## Dropping the cosine law for a B4C coating at H = 2R

I place a small source on the axis of a concave spherical mirror of radius $R$, at distance $H$ from the vertex and facing it. Transport is collisionless, every arriving particle sticks, and the film density is uniform. For a point at distance $r$ from the axis, $\theta$ is the emission angle from the axis, $\varphi$ the incidence angle from the mirror normal, and $d$ the path length. The thickness then follows

$$t\propto\frac{I(\theta)\cos\varphi}{d^2},$$

where $I$ is the emission per solid angle. The cosine law enters here, as $I\propto\cos\theta$.

**Why 2R works.** At $H=2R$ the source lies on the mirror's own sphere. The source, the sphere's centre and the coated point form an isosceles triangle, so $\varphi=\theta$ and $d=2R\cos\theta$. Hence

$$t\propto\frac{\cos\theta\,\cos\theta}{4R^2\cos^2\theta}=\frac{1}{4R^2}.$$

One of the two cosines that cancel $d^2$ comes from the emission law.

**Dropping it.** I now take $I\propto\cos^n\theta$ with $n>0$; $n>1$ means a forward-peaked plume. One factor $\cos^{n-1}\theta$ survives. Since $r=d\sin\theta=R\sin2\theta$, for $r\le R$ on the vertex side

$$\frac{t(r)}{t(0)}=\cos^{n-1}\theta=\left[\frac{1+\sqrt{1-r^2/R^2}}{2}\right]^{(n-1)/2}.$$

Expanding to second order gives the first correction:

$$\frac{t(r)}{t(0)}\simeq1-\frac{(n-1)\,r^2}{8R^2}.$$

The edge is thin for $n>1$ and thick for $n<1$.

**Size in the condenser.** I take $R=$ 100 mm, a rim at $r=$ 30 mm, a source at $H=$ 200 mm and a B4C film 100 nm thick at the vertex. For the plume I use an assumed exponent $n=$ 1.5.

| Rim deficit at $H=2R$ | Value |
|---|---|
| First correction | 0.562 % |
| Full expression | 0.581 % |
| Full expression, as thickness | 0.581 nm |

The cosine law would give zero in each row. These numbers belong to the assumed plume.

**Can I move the source to compensate?** For general $H$ and small $r$, the angles are $\theta\simeq r/H$ and $|\varphi|\simeq r\,|1/R-1/H|$. The mirror's sag $r^2/(2R)$ gives $d^2\simeq H^2+r^2-r^2H/R$. Collecting the second-order terms,

$$\frac{t(r)}{t(0)}\simeq1-\frac{r^2}{2}\left[\left(\frac1R-\frac2H\right)^2+\frac{n-1}{H^2}\right].$$

For $n=1$ the second term vanishes and $H=2R$ removes the curvature. For $n>1$ the bracket is positive at every finite $H$, so no source position on the axis cancels it. Setting its derivative with respect to $1/H$ to zero gives the minimum,

$$H_{\rm best}=\frac{(n+3)R}{2},\qquad [\ldots]_{\min}=\frac{n-1}{(n+3)R^2}.$$

At $H=2R$ the bracket is $(n-1)/(4R^2)$, so the move multiplies the leading deficit by $4/(n+3)$.

In my model condenser, $H_{\rm best}=$ 225 mm. The rim deficit, computed from the full geometry, falls from 0.581 % to 0.517 %. Moving the source therefore leaves most of the error in place.

Only the cosine-law curve comes down to zero, at $H=2R$; the curve for the assumed plume has a shallow minimum near $H_{\rm best}$ and stays well above zero. Both show the rim deficit from the full geometry against the source distance $H$, with $R=$ 100 mm and the rim at $r=$ 30 mm held fixed, for $n=1$ and $n=$ 1.5.

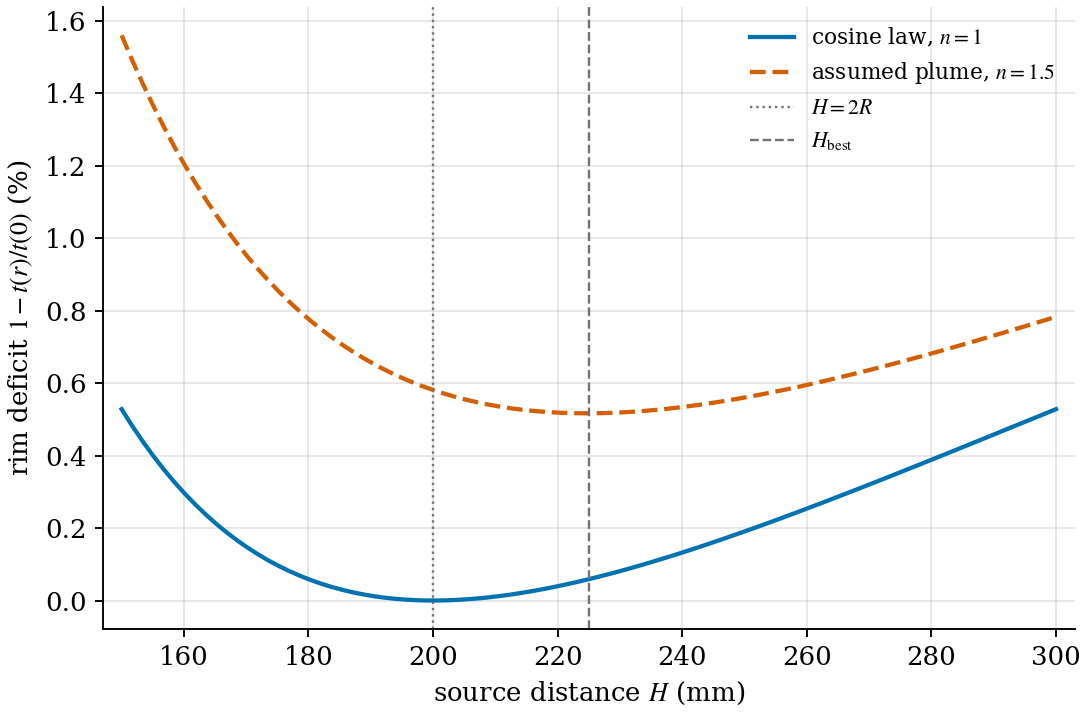

